CHEMICAL HARDNESS MATRIX WITH SELF-CONSISTENT SCREENING

Problem

Express the hardness matrix H_ij = ½ ∂²E/∂f_i∂f_j of a Kohn–Sham atom through the properties of one reference state. Prove that it is symmetric, split it into a frozen-orbital term and a relaxation term, and find the sign of the latter. Evaluate it for a model of the oxygen 2p shell with m-dependent occupations.

Premises and conventions

Hartree atomic units are used. For real functions, ⟨F|G⟩ = ∫FG d³r and ⟨F|K|G⟩ = ∬F(r)K(r,r′)G(r′) d³r d³r′.

Premise 1. There is no spin polarisation. The orthonormal orbitals ψ_i span a fixed space of finite dimension and have occupations 0 ≤ f_i ≤ 2. The energy is

E = Σ_i f_i ⟨ψ_i|T + v_ion|ψ_i⟩ + E_Hxc[n],  n = Σ_i f_i n_i,  n_i = |ψ_i|².  (1)

T is the kinetic energy. The Hermitian operator v_ion, which may be a pseudopotential, does not depend on the occupations.

Premise 2. The Hartree plus exchange-correlation energy E_Hxc is twice differentiable, with potential v = δE_Hxc/δn and real symmetric kernel

K(r,r′) = δv(r)/δn(r′) = 1/|r − r′| + δ²E_xc/δn(r)δn(r′).

Within the orbital space, hψ_i = ε_iψ_i with h = T + v_ion + v. This self-consistent solution depends differentiably on the occupations; at f_i = 0 or 2 the derivatives are one-sided.

Premise 3. Orbitals that are degenerate in the reference state have equal occupations there. They carry different symmetry labels, which the occupation changes conserve.

Premise 4. In the reference state, ε_i < ε_k implies f_i ≥ f_k.

Premise 5. The reference state is stable: at fixed occupations, the second variation of E is positive definite for rotations between orbitals of different occupation.

Step 1. First derivative of the energy

E depends on f_i explicitly and through the orbitals. From (1), the explicit derivative is ⟨ψ_i|T + v_ion|ψ_i⟩ + ⟨n_i|v⟩ = ε_i. The orbitals contribute

Σ_k f_k 2Re⟨∂ψ_k/∂f_i|h|ψ_k⟩ = Σ_k f_k ε_k ∂⟨ψ_k|ψ_k⟩/∂f_i = 0,

because they stay normalised. This gives Janak's theorem, ∂E/∂f_i = ε_i, and therefore

H_ij = ½ ∂ε_i/∂f_j.  (2)

Step 2. Response at fixed occupations

A change of the occupations alters h by δv. By Premise 3, δv does not mix degenerate partners, so first-order perturbation theory gives

δε_i = ⟨n_i|δv⟩,  δψ_i = Σ_k ψ_k ⟨ψ_k|δv|ψ_i⟩/(ε_i − ε_k),  (3)

where the sum runs over ε_k ≠ ε_i. The density changes by Σ_j n_j δf_j + Σ_i f_i 2Re(ψ_i* δψ_i). Insert (3), write ρ_ik = ψ_i*ψ_k and combine the terms (i,k) and (k,i), which have opposite denominators:

δn = Σ_j n_j δf_j + χ₀ δv,  (4)

χ₀(r,r′) = −2 Σ [(f_i − f_k)/(ε_k − ε_i)] Re[ρ_ik(r) ρ_ik*(r′)].  (5)

Each pair with ε_i < ε_k is counted once, and pairs of equal occupation drop out. By Premise 4 the remaining ratios in square brackets are positive. For each such pair define two real functions, the real and the imaginary part of ρ_ik multiplied by √[2(f_i − f_k)/(ε_k − ε_i)]. With all these functions as the columns of S, equation (5) becomes

χ₀ = −SSᵀ.  (6)

Step 3. The stability condition as a matrix

Apply a unitary rotation that, to first order, sends ψ_i to ψ_i + zψ_k and ψ_k to ψ_k − z*ψ_i, with one amplitude z for each pair. The first-order density change is δn = Σ 2(f_i − f_k) Re(zρ_ik).

Expand (1) about the reference state. The term linear in the density change joins T + v_ion to form the reference h, which is diagonal. Each rotation exchanges a weight |z|² between two of its levels, so the second-order energy is

E⁽²⁾ = Σ (f_i − f_k)(ε_k − ε_i)|z|² + ½⟨δn|K|δn⟩.

Collect Re z and −Im z, each multiplied by √[2(f_i − f_k)(ε_k − ε_i)], into a real vector y. Then δn = Sy and

E⁽²⁾ = ½ yᵀMy,  M = 1 + SᵀKS.  (7)

M is symmetric, and by Premise 5 it is positive definite. Hence M⁻¹ exists and is also symmetric and positive definite.

Step 4. Self-consistent screening

The potential follows the density, δv = K δn. Substituting (4),

(1 − Kχ₀) δv = K Σ_j n_j δf_j.  (8)

The operator on the left is 1 + KSSᵀ. Its inverse is 1 − KSM⁻¹Sᵀ, since the product of the two, in either order, equals 1 + KS(1 − MM⁻¹)Sᵀ = 1. Solve (8) for δv, insert it into δε_i = ⟨n_i|δv⟩ and use (2):

H_ij = ½ ∂²E/∂f_i∂f_j = ½ ∂ε_i/∂f_j = ½ ⟨n_i|(1 − Kχ₀)⁻¹K|n_j⟩.  (9)

This is the required result, valid under Premises 1 to 5.

Step 5. Symmetry, splitting and sign

The explicit inverse gives (1 − Kχ₀)⁻¹K = K − KSM⁻¹SᵀK. With the vectors d_i = SᵀKn_i,

H_ij = ½⟨n_i|K|n_j⟩ − ½ d_iᵀM⁻¹d_j.  (10)

Both terms are symmetric in i and j, because K and M⁻¹ are symmetric. The first is what remains when the orbitals are held fixed (χ₀ = 0): it is the frozen-orbital term. The second is the relaxation term. For any occupation change put d = Σ_j d_j δf_j. The relaxation term contributes to Σ H_ij δf_i δf_j the amount

−½ dᵀM⁻¹d = min over y of (½ yᵀMy + dᵀy) ≤ 0,  (11)

with the minimum at y = −M⁻¹d. The relaxation matrix is thus negative semidefinite. Its diagonal element is strictly negative unless d_i = 0. No assumption on the sign of K was needed.

Step 6. Frozen core and transferability

Freezing the core orbitals in their reference form deletes the components of y that involve them. A minimum over fewer variables cannot be lower, so by (11) freezing the core cannot lower Σ H_ij δf_i δf_j.

By (2), the energy to second order and the levels to first order change by

δE = Σ_i ε_i δf_i + Σ_ij H_ij δf_i δf_j,  δε_i = 2 Σ_j H_ij δf_j.  (12)

A pseudo-atom that shares the valence ε_i and H_ij of the all-electron atom therefore reproduces its valence excitation energies through second order in δf and its level shifts through first order.

Step 7. Illustration: the O 2p shell

(a) Model. The nucleus and the frozen 1s²2s² shells are represented by v_ion = −Z/r, with an assumed effective charge Z = 5.5. The N = 4 electrons of the 2p shell have reference occupations f = N/3 for m = −1, 0, +1. E_xc is local exchange of the 2p density, with potential v_x = −(3n/π)^(1/3), energy ¾⟨n|v_x⟩ and local kernel v_x/(3n). All numbers below belong to this model.

The orbital space consists of the six functions u₀Y_1m and u₁Y_1m. With x = 2ζr, the normalised radial functions are defined by

u₀² r² dr = w(x) dx,  w = x⁴e^(−x)/24,  u₁ = g u₀,  g = (5 − x)/√5.

The weight w has mean 5 and variance 5, so u₀ and u₁ are orthonormal. Differentiation gives ∂u₀/∂ζ = √5 u₁/(2ζ).

(b) Radial integrals. The kinetic energy ½∫(u′² + 2u²/r²) r² dr is ζ²/2 for u₀ and 9ζ²/10 for u₁. For both, ⟨1/r⟩ = ζ/2. The Coulomb integrals are

R_L(a,b) = 2ζ ∬ w(x)g(x)^a w(x′)g(x′)^b x_<^L / x_>^(L+1) dx dx′,

where x_< and x_> are the smaller and the larger of x and x′. Splitting the domain at x = x′ reduces them to terms of the form

∫₀^∞ dx x^p e^(−x) ∫₀^x dx′ x′^s e^(−x′) = p! Σ_k (s + k)!/(k! 2^(s+k+1)),  k = 0, …, p.

The results are

R₀(0,0) = (93/256)ζ,  R₀(1,1) = (7/128)ζ,  R₀(0,2) = R₀(0,0) − R₀(1,1),
R₂(0,0) = (45/256)ζ,  R₂(1,1) = ζ/16,  R_L(0,1) = R_L(0,0)/(2√5).

The reference density is n = Nu₀²/(4π), so w v_x is proportional to x^(14/3) e^(−4x/3). Gamma integrals then give

∫ w v_x g^a dx = −βζμ_a,  μ₀ = 1,  μ₁ = 3/(4√5),  μ₂ = 3/4,

β = [N/(4π²)]^(1/3) (3/4)^(17/3) Γ(17/3)/24 = 0.2612.

(c) Reference state. With the electrons in u₀,

E(ζ) = N[ζ²/2 − Zζ/2 + (N/2)(93/256)ζ − 3βζ/4].

Also dE/dζ = 2N⟨∂u₀/∂ζ|h|u₀⟩ = (√5 N/ζ)⟨u₁|h|u₀⟩. At the minimum the spherical h is therefore diagonal in the six functions, and the state is self-consistent. This fixes

ζ = Z/2 − (N/2)(93/256) + 3β/4 = 2.219 bohr⁻¹,

which is kept when the occupations change. The empty level u₁ lies above u₀ by the sum of the kinetic, Hartree and exchange differences,

Δ = 2ζ²/5 − (7/128)Nζ + βζ/4 = 1.630 hartree.

Since Δ > 0, Premise 4 holds.

(d) Angular reduction. With the Legendre polynomials P_L(cos θ),

|Y_1m|² = (1 + c_m P₂)/(4π),  c₀ = 2,  c₊₁ = c₋₁ = −1,  Σ c_m = 0,  Σ c_m² = 6.

These densities are axially symmetric, so m is conserved and Premise 3 holds. Define σ_L = u₀²P_L/(4π) and τ_L = u₀u₁P_L/(4π) for L = 0, 2. Then n_m = σ₀ + c_m σ₂, and the pair density of u₀Y_1m and u₁Y_1m is τ₀ + c_m τ₂. Pairs with different m have no overlap with an axially symmetric potential. On such potentials (5) becomes

χ₀ = −κ₀|τ₀⟩⟨τ₀| − κ₂|τ₂⟩⟨τ₂|,  κ₀ = 6f/Δ,  κ₂ = 12f/Δ.

The kernel of the spherical reference state does not couple different L. The multipole expansion of 1/|r − r′| supplies one factor 1/(2L + 1), and the angular average of P_L² supplies another. The local exchange kernel has the second factor alone. Hence

G_L(a,b) = R_L(a,b)/(2L + 1)² − βζμ_(a+b)/[3N(2L + 1)]

gives the three elements needed:

A_L = ⟨σ_L|K|σ_L⟩ = G_L(0,0),  B_L = ⟨σ_L|K|τ_L⟩ = G_L(0,1),  C_L = ⟨τ_L|K|τ_L⟩ = G_L(1,1).

Equation (9) depends on S through SSᵀ alone, so the columns may be taken as √κ_L τ_L. In (10), M is then diagonal with elements D_L = 1 + κ_L C_L, and

H_mm′ = η₀ + c_m c_m′ η₂,  η_L = ½A_L − ½κ_L B_L²/D_L.  (13)

(e) Values. A_L, B_L and C_L are given in hartree.

L = 0:  A₀ = 0.7579,  B₀ = 0.1641,  C₀ = 0.0851,  D₀ = 1.418
L = 2:  A₂ = 0.005942,  B₂ = 2.48 × 10⁻⁴,  C₂ = −0.00170,  D₂ = 0.983

The products of two l = 1 harmonics contain L = 0 and 2 alone, and by rotational invariance the non-axial L = 2 components repeat D₂. The eigenvalues of the full M are thus D₀, D₂ and 1. All are positive, so Premise 5 holds.

Spherical channel: frozen-orbital term 10.31 eV, relaxation term -1.27 eV, sum η₀ = 9.04 eV.

Quadrupole channel: frozen-orbital term 80.845 meV, relaxation term -0.008 meV, sum η₂ = 80.837 meV.

Both relaxation terms are negative, as (11) requires. In B₂, exchange cancels more than nine tenths of the Hartree part, and B₂ enters the relaxation squared. Because D₀ > 1 and D₂ < 1, self-consistency weakens the spherical relaxation and strengthens the quadrupolar one, compared with setting D_L = 1.

The plot below shows η₀ from (13) against the effective charge Z at fixed N = 4, with ζ and Δ taken from step (c) for each Z and the assumed Z = 5.5 marked. The frozen-orbital term grows linearly with Z, and the self-consistent hardness stays below it throughout, as (11) requires. Setting D₀ = 1 overestimates the relaxation, most strongly at small Z, where the gap Δ is smallest.

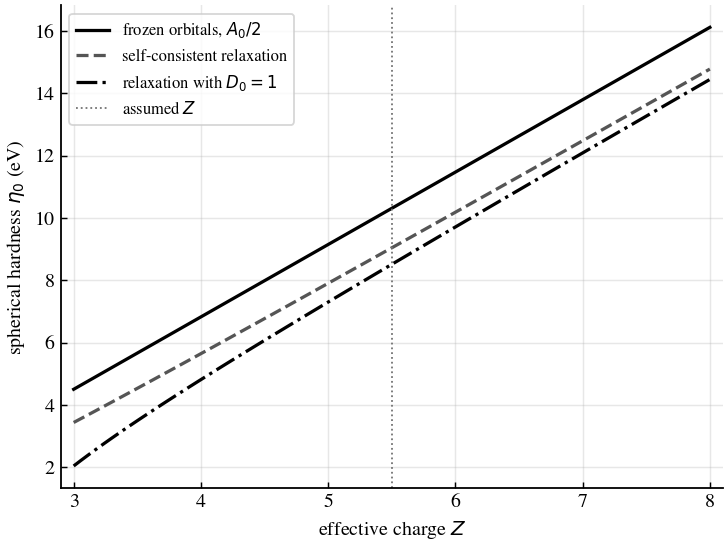

In the order m = −1, 0, +1, the hardness matrix in eV is

9.125   8.882   9.125
8.882   9.368   8.882
9.125   8.882   9.125

Its eigenvectors are (1, 1, 1) with eigenvalue 3η₀, (−1, 2, −1) with eigenvalue 6η₂, and (1, 0, −1) with eigenvalue zero. The last follows from n₊₁ = n₋₁.

Finally, move q = 0.1 electron into m = 0, taking half from each of m = ±1. Then Σ δf_m = 0 and Σ c_m δf_m = 3q, so the linear term of δE in (12) and all terms in η₀ vanish. To second order the energy rises by 9η₂q² = 7.28 meV. To first order δε_m = 6c_m η₂q, so the m = 0 level lies above the m = ±1 levels by 18η₂q = 146 meV.